Dear colleague,

The energies and the area ratio of two coupled absorption lines, together with the Kohn--Sham energies and strengths of the two underlying transitions, determine the kernel matrix elements $K_{11}$, $K_{22}$ and $K_{12}$ up to a choice between two solutions. I derive this inversion below and apply it to a model of the L$_{2,3}$ edge of Sc.

\section*{Premises and conventions}

Frequencies are multiplied by $\hbar$, so every $\omega$ is an energy. The elements of $K$ are then energies and those of the matrix $W$ are squared energies. I use five premises.

\begin{enumerate}
\item In the spectral window the Kohn--Sham density response is carried by two transitions, with energies $0<\omega_1<\omega_2$ and real transition densities $\Phi_1$, $\Phi_2$. For the L$_{2,3}$ edge, transition 1 starts from $2p_{3/2}$ and transition 2 from $2p_{1/2}$. Each edge is thus represented by one transition.
\item The sum of the Hartree and exchange-correlation kernels, $f(\mathbf r,\mathbf r')$, is real, symmetric and independent of frequency in the window.
\item The light is polarised along $z$, and both Kohn--Sham transitions have nonzero dipole elements $z_q=\int z\,\Phi_q\,d^3r$.
\item The two measured lines lie at $0<\omega_-<\omega_+$. Their areas are nonzero and proportional to their oscillator strengths $f_-$ and $f_+$, with one common factor.
\item The Kohn--Sham energies $\omega_q$ and the ratio of the Kohn--Sham strengths are known from a ground-state calculation.
\end{enumerate}

The sign of each $\Phi_q$ is free. I choose it so that $z_1>0$ and $z_2>0$, and the sign of $K_{12}$ refers to this choice.

\section*{From the density response to a two-by-two matrix}

By the first premise the Kohn--Sham response function is
\begin{equation}
\chi_s(\mathbf r,\mathbf r';\omega)=\sum_{q=1}^{2}\frac{2\omega_q}{\omega^2-\omega_q^2}\,\Phi_q(\mathbf r)\,\Phi_q(\mathbf r').
\label{chis}
\end{equation}
The factor $2\omega_q/(\omega^2-\omega_q^2)$ is the sum of the resonant term $1/(\omega-\omega_q)$ and the antiresonant term $-1/(\omega+\omega_q)$.

Let the perturbing potential energy be $\varepsilon z$ with a small constant $\varepsilon$. In linear response the induced density $\delta n$ is the Kohn--Sham response to the perturbation plus the induced potential $\int f\,\delta n\,d^3r'$. Equation (\ref{chis}) therefore gives $\delta n=\varepsilon\sum_q c_q\Phi_q$ with
\begin{equation}
c_q=\frac{2\omega_q}{\omega^2-\omega_q^2}\Big(z_q+\sum_{q'}K_{qq'}c_{q'}\Big),
\label{cq}
\end{equation}
where the kernel matrix elements are
\begin{equation}
K_{qq'}=\int\!\!\int \Phi_q(\mathbf r)\,f(\mathbf r,\mathbf r')\,\Phi_{q'}(\mathbf r')\,d^3r\,d^3r'.
\label{Kdef}
\end{equation}
The second premise makes $K$ real and symmetric.

Substitute $c_q=\sqrt{2\omega_q}\,y_q$, multiply by $\omega^2-\omega_q^2$ and divide by $\sqrt{2\omega_q}$:
\begin{equation}
(\omega^2-\omega_q^2)\,y_q=\sqrt{2\omega_q}\,z_q+\sum_{q'}2\sqrt{\omega_q\omega_{q'}}\,K_{qq'}\,y_{q'}.
\label{yq}
\end{equation}
With $u_q=\sqrt{2\omega_q}\,z_q$ this is $(\omega^2-W)\,y=u$, where
\begin{equation}
W_{qq'}=\omega_q^2\,\delta_{qq'}+2\sqrt{\omega_q\omega_{q'}}\,K_{qq'}.
\label{W}
\end{equation}
This is the Casida matrix for two transitions. The factor 2 belongs to the convention of equation (\ref{chis}), in which each transition is counted once.

The matrix $W$ is real and symmetric, so it has orthonormal real eigenvectors $F_-$ and $F_+$. The induced dipole integral per unit $\varepsilon$ is
\begin{equation}
\sum_q z_qc_q=u^{T}(\omega^2-W)^{-1}u=\sum_{n=\pm}\frac{(u\cdot F_n)^2}{\omega^2-\omega_n^2}.
\label{dip}
\end{equation}
The poles lie at the eigenvalues of $W$, which are therefore the squares $\omega_-^2$ and $\omega_+^2$ of the measured line energies.

The oscillator strengths are defined by writing the same sum as $(\hbar^2/m)\sum_n f_n/(\omega^2-\omega_n^2)$, where $m$ is the electron mass. With $g_q=\sqrt{m}\,u_q/\hbar$, comparison gives
\begin{equation}
f_n=(g\cdot F_n)^2 .
\label{fn}
\end{equation}
For $K=0$ the eigenvectors are the unit vectors, so the Kohn--Sham strengths are $f_q=g_q^2=2m\omega_qz_q^2/\hbar^2$. Since $F_-$ and $F_+$ are orthonormal, $f_-+f_+=f_1+f_2$. The kernel redistributes strength between the two lines and keeps their sum.

\section*{Two angles}

The ratios
\begin{equation}
\rho_{KS}=\frac{f_1}{f_2},\qquad \rho=\frac{f_-}{f_+}
\label{ratios}
\end{equation}
are the remaining inputs. The second is the measured area of the lower line divided by that of the upper line.

Because $g_1$ and $g_2$ are positive, there is one angle $\alpha_{KS}$ between $0$ and $\pi/2$ with
\begin{equation}
(g_1,g_2)=\sqrt{f_1+f_2}\,(\sin\alpha_{KS},\cos\alpha_{KS}),\qquad \tan\alpha_{KS}=\sqrt{\rho_{KS}} .
\label{aks}
\end{equation}

Any real unit vector in two dimensions can be written with one angle. I write the eigenvectors as
\begin{equation}
F_+=(\sin\tfrac{\theta}{2},\ \cos\tfrac{\theta}{2}),\qquad
F_-=(\cos\tfrac{\theta}{2},\ -\sin\tfrac{\theta}{2}).
\label{F}
\end{equation}
A shift of $\theta$ by $2\pi$ reverses both vectors and leaves $W$ unchanged, so $\theta$ matters modulo $2\pi$.

Let $M=(\omega_+^2+\omega_-^2)/2$ and $D=\omega_+^2-\omega_-^2>0$. The spectral decomposition $W=\omega_+^2F_+F_+^T+\omega_-^2F_-F_-^T$ gives
\begin{equation}
W_{11}=\omega_+^2\sin^2\tfrac{\theta}{2}+\omega_-^2\cos^2\tfrac{\theta}{2}=M-\tfrac{D}{2}\cos\theta,
\label{W11}
\end{equation}
\begin{equation}
W_{22}=\omega_+^2\cos^2\tfrac{\theta}{2}+\omega_-^2\sin^2\tfrac{\theta}{2}=M+\tfrac{D}{2}\cos\theta,
\label{W22}
\end{equation}
\begin{equation}
W_{12}=(\omega_+^2-\omega_-^2)\sin\tfrac{\theta}{2}\cos\tfrac{\theta}{2}=\tfrac{D}{2}\sin\theta .
\label{W12}
\end{equation}
The half-angle formulas for $\sin^2$ and $\cos^2$ and the double-angle formula for $\sin\theta$ were used.

The line energies fix $M$ and $D$. The angle $\theta$ must come from the areas. Equations (\ref{fn}), (\ref{aks}) and (\ref{F}) give
\begin{equation}
f_+=(f_1+f_2)\cos^2\alpha,\qquad f_-=(f_1+f_2)\sin^2\alpha,\qquad \alpha=\alpha_{KS}-\tfrac{\theta}{2},
\label{fpm}
\end{equation}
by the addition theorems. Hence
\begin{equation}
\theta=2(\alpha_{KS}-\alpha),\qquad \tan^2\alpha=\rho .
\label{theta}
\end{equation}

\section*{The two solutions}

Let $\alpha_0=\arctan\sqrt{\rho}$, which lies between $0$ and $\pi/2$. The condition $\tan^2\alpha=\rho$ is met by $\alpha=\sigma\alpha_0$ with $\sigma=+1$ or $\sigma=-1$, up to multiples of $\pi$. Such a multiple shifts $\theta$ by a multiple of $2\pi$ and does not change $W$. The candidates are therefore
\begin{equation}
\theta_\sigma=2(\alpha_{KS}-\sigma\alpha_0),\qquad \sigma=\pm1 .
\label{sigma}
\end{equation}
They differ by $4\alpha_0$, which lies strictly between $0$ and $2\pi$. The data thus admit two distinct matrices $W$.

The double-angle formulas $\cos2\alpha_0=(1-\rho)/(1+\rho)$ and $\sin2\alpha_0=2\sqrt{\rho}/(1+\rho)$, and the same formulas for $\alpha_{KS}$, remove the angles:
\begin{equation}
\cos\theta_\sigma=\frac{(1-\rho_{KS})(1-\rho)+4\sigma\sqrt{\rho_{KS}\,\rho}}{(1+\rho_{KS})(1+\rho)},
\label{cosf}
\end{equation}
\begin{equation}
\sin\theta_\sigma=\frac{2\sqrt{\rho_{KS}}\,(1-\rho)-2\sigma\sqrt{\rho}\,(1-\rho_{KS})}{(1+\rho_{KS})(1+\rho)} .
\label{sinf}
\end{equation}

Solving equation (\ref{W}) for $K$ and inserting equations (\ref{W11})--(\ref{W12}) gives the result:
\begin{equation}
K_{11}=\frac{M-\frac{D}{2}\cos\theta_\sigma-\omega_1^2}{2\omega_1},
\label{K11}
\end{equation}
\begin{equation}
K_{22}=\frac{M+\frac{D}{2}\cos\theta_\sigma-\omega_2^2}{2\omega_2},
\label{K22}
\end{equation}
\begin{equation}
K_{12}=\frac{D\sin\theta_\sigma}{4\sqrt{\omega_1\omega_2}} .
\label{K12}
\end{equation}
Three readings, $\omega_-$, $\omega_+$ and $\rho$, fix three unknowns for each $\sigma$. Multiplying equation (\ref{K11}) by $\omega_1$ and equation (\ref{K22}) by $\omega_2$ and adding shows that
\begin{equation}
\omega_1K_{11}+\omega_2K_{22}=M-\tfrac12(\omega_1^2+\omega_2^2)
\label{trace}
\end{equation}
is the same for both solutions. This combination follows from the line positions without the areas.

\section*{Choosing between the solutions}

Suppose that the measured spectrum coincides with the Kohn--Sham spectrum: $\omega_-=\omega_1$, $\omega_+=\omega_2$ and $\rho=\rho_{KS}$. For $\sigma=+1$ this gives $\theta=0$ and $K=0$. For $\sigma=-1$ it gives $\theta=4\alpha_{KS}$, which lies strictly between $0$ and $2\pi$, so $\cos\theta\neq1$ and $K_{11}\neq0$. If you add the premise that the kernel vanishes continuously as the measured spectrum approaches the Kohn--Sham spectrum, $\sigma=+1$ is selected.

On that solution the sign of $K_{12}$ can be read from the areas. The angle $\theta_+=2(\alpha_{KS}-\alpha_0)$ lies between $-\pi$ and $\pi$, so $\sin\theta_+$ has the sign of $\alpha_{KS}-\alpha_0$. Hence $K_{12}>0$ when $\rho<\rho_{KS}$: a positive coupling moves strength from the lower line to the upper one.

A second polarisation can decide without the continuity premise, provided that it excites the same two transitions. Let its Kohn--Sham dipole elements, including their relative sign, give the angle $\alpha_{KS}'=\alpha_{KS}+\delta$. Since $W$ is unchanged, equation (\ref{fpm}) predicts the new area ratio $\rho'=\tan^2(\delta+\sigma\alpha_0)$. The quantity $(1-\rho')/(1+\rho')=\cos(2\delta+2\sigma\alpha_0)$ then differs between the solutions by
\begin{equation}
\cos(2\delta+2\alpha_0)-\cos(2\delta-2\alpha_0)=-2\sin2\delta\,\sin2\alpha_0 .
\label{second}
\end{equation}
Here $\sin2\alpha_0>0$, so the second measurement separates the solutions whenever $\delta$ is not a multiple of $\pi/2$.

\section*{Effect of an error in the area ratio}

From $\alpha_0=\arctan\sqrt\rho$ one has $d\alpha_0/d\rho=1/[2\sqrt\rho\,(1+\rho)]$. A small relative error $\delta\rho/\rho$ therefore changes the angle, to first order, by
\begin{equation}
\delta\theta_\sigma=-\sigma\,\frac{\sqrt\rho}{1+\rho}\,\frac{\delta\rho}{\rho}.
\label{dtheta}
\end{equation}
Differentiating equations (\ref{K11})--(\ref{K12}) at fixed energies gives
\begin{equation}
\delta K_{11}=\frac{D\sin\theta_\sigma}{4\omega_1}\,\delta\theta_\sigma,\quad
\delta K_{22}=-\frac{D\sin\theta_\sigma}{4\omega_2}\,\delta\theta_\sigma,\quad
\delta K_{12}=\frac{D\cos\theta_\sigma}{4\sqrt{\omega_1\omega_2}}\,\delta\theta_\sigma .
\label{dK}
\end{equation}

\section*{Numerical illustration: a model L$_{2,3}$ edge of Sc}

All numbers here define a model, and the resulting kernel elements belong to that model. The assumed Kohn--Sham energies are $\omega_1=400$~eV and $\omega_2=405$~eV. The assumed strength ratio is $\rho_{KS}=2$, the ratio of the occupations 4 and 2 of the $2p_{3/2}$ and $2p_{1/2}$ levels. The made-up readings are $\omega_-=401$~eV, $\omega_+=406.5$~eV and $\rho=0.9$.

The energies give $D=4441.2$~eV$^2$. The ratios give $\alpha_{KS}=54.74^\circ$ and $\alpha_0=43.49^\circ$. Equations (\ref{sigma}) and (\ref{K11})--(\ref{K12}) then yield:

\begin{center}
\begin{tabular}{crrrr}
$\sigma$ & $\theta_\sigma$ (degrees) & $K_{11}$ (eV) & $K_{22}$ (eV) & $K_{12}$ (eV)\\
\hline
$+1$ & 22.49 & 1.21 & 1.29 & 1.06\\
$-1$ & 196.45 & 6.44 & −3.87 & −0.781
\end{tabular}
\end{center}

As a check, put the row $\sigma=+1$ back into equation (\ref{W}) and diagonalise $W$. The square roots of the eigenvalues are 401.0~eV and 406.5~eV, and the area ratio from equation (\ref{fn}) is 0.90. The row $\sigma=-1$ returns the same three readings, which shows the ambiguity in numbers.

With the continuity premise the first row is the answer. Its $K_{12}$ is positive, in agreement with $\rho<\rho_{KS}$. If the area ratio is raised by 5 percent, equation (\ref{dK}) changes this row by $\delta K_{11}=-0.027$~eV, $\delta K_{22}=0.026$~eV and $\delta K_{12}=-0.064$~eV. In this model the area error thus affects the off-diagonal element more than either diagonal one.

How do the kernel elements on the solution $\sigma=+1$ depend on the measured area ratio? The plot shows them against $\rho$, with $\omega_1=400$~eV, $\omega_2=405$~eV, $\omega_-=401$~eV, $\omega_+=406.5$~eV and $\rho_{KS}=2$ held fixed. As $\rho$ increases, $K_{12}$ falls through zero at $\rho=\rho_{KS}$, where $K_{11}$ has its minimum and $K_{22}$ its maximum.

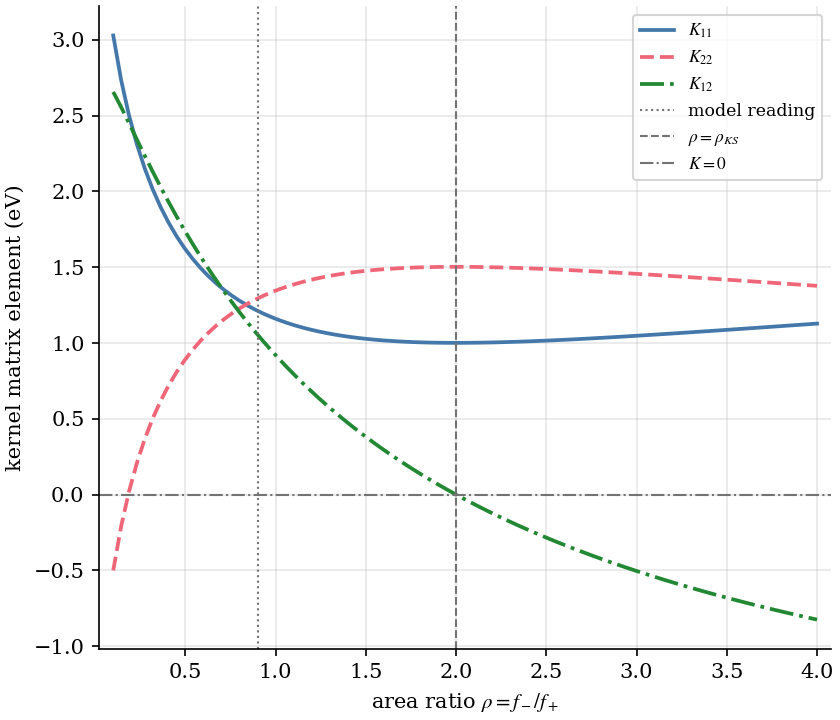

Yours sincerely